# How strong is the attraction in cloud B?

Bosons with a negative scattering length $a$ sit in a spherical harmonic trap at zero temperature. In mean-field (Gross-Pitaevskii, GP) theory, a Gaussian orbital $\propto e^{-r^2/2\sigma^2}$ has an energy per particle, in units of $\hbar\omega$, of

$$\varepsilon(b)=\frac34\left(\frac1{b^2}+b^2\right)-\frac{k}{\sqrt{2\pi}\,b^3},\qquad b=\frac{\sigma}{a_{ho}},\quad k=\frac{N|a|}{a_{ho}},$$

with $N$ atoms, trap frequency $\omega$ and oscillator length $a_{ho}$. Curves A, B and C differ only in $k$, which isn't printed on them. The dotted line marks the largest $k$ for which the full GP equation, solved for spherical clouds without nodes, gave a stationary state.

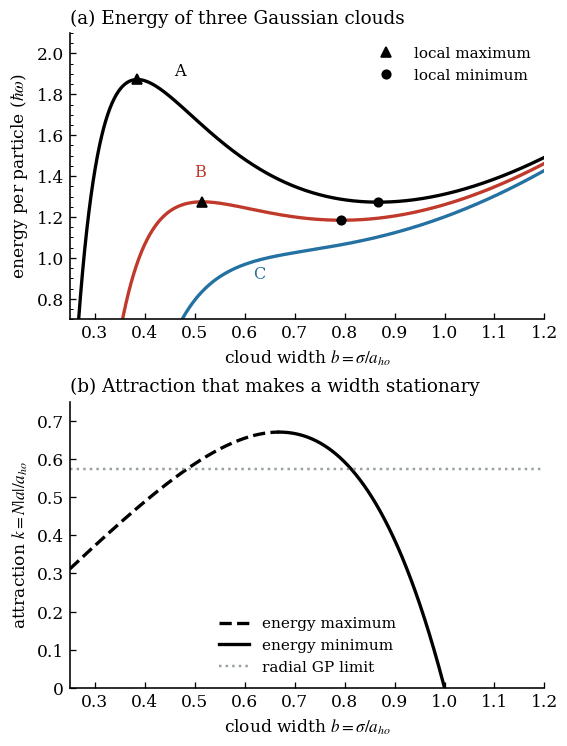

**Ifeoma:** A and B both show metastable condensates. Each has a minimum behind a barrier; B's barrier is just lower.

**Tomasz:** I accept A. I think B's minimum exists only because the cloud was forced to stay Gaussian.

**Ifeoma:** Nothing in B's shape says that.

**Tomasz:** Its stationary points do, because they reveal $k$. Follow B's dot straight down to the solid branch in (b). Which side of the dotted line are you on?

**Ifeoma:** Above, but narrowly. A small error in the width could put me below.

**Tomasz:** Then use the triangle. The dashed branch is less steep there, so the same error in width costs you less in $k$. The dotted line cuts that branch near $b=0.49$, and B's triangle is at about 0.51.

**Ifeoma:** Farther up the branch, so above the line again. And both markers lead to the same height, as they must for one curve. That height is B's $k$, and it is too large for the full equation. So why does the Gaussian still find a minimum?

**Tomasz:** It can only change its width. The full solution can also change its shape, and near the limit it has a denser core than a Gaussian of equal rms radius. That makes better use of the attraction, so the minimum is lost at a smaller $k$.

**Ifeoma:** I concede B. But C has no markers, so for C we get only a bound: $k$ lies above the crest in (b).

**Tomasz:** We can do better. At fixed width, the kinetic and trap energies are the same for every curve. The vertical gap between B and C is pure interaction:

$$k_C-k_B=\sqrt{2\pi}\,b^3\,(\varepsilon_B-\varepsilon_C).$$

**Ifeoma:** At $b=0.6$ I read about 1.25 on B and 0.97 on C. That gives $2.507\times0.216\times0.28\approx0.15$.

**Tomasz:** Add that to the height you found for B.

**Ifeoma:** It clears the crest. So C's missing minimum agrees with a $k$ we got without using any stationary point of C.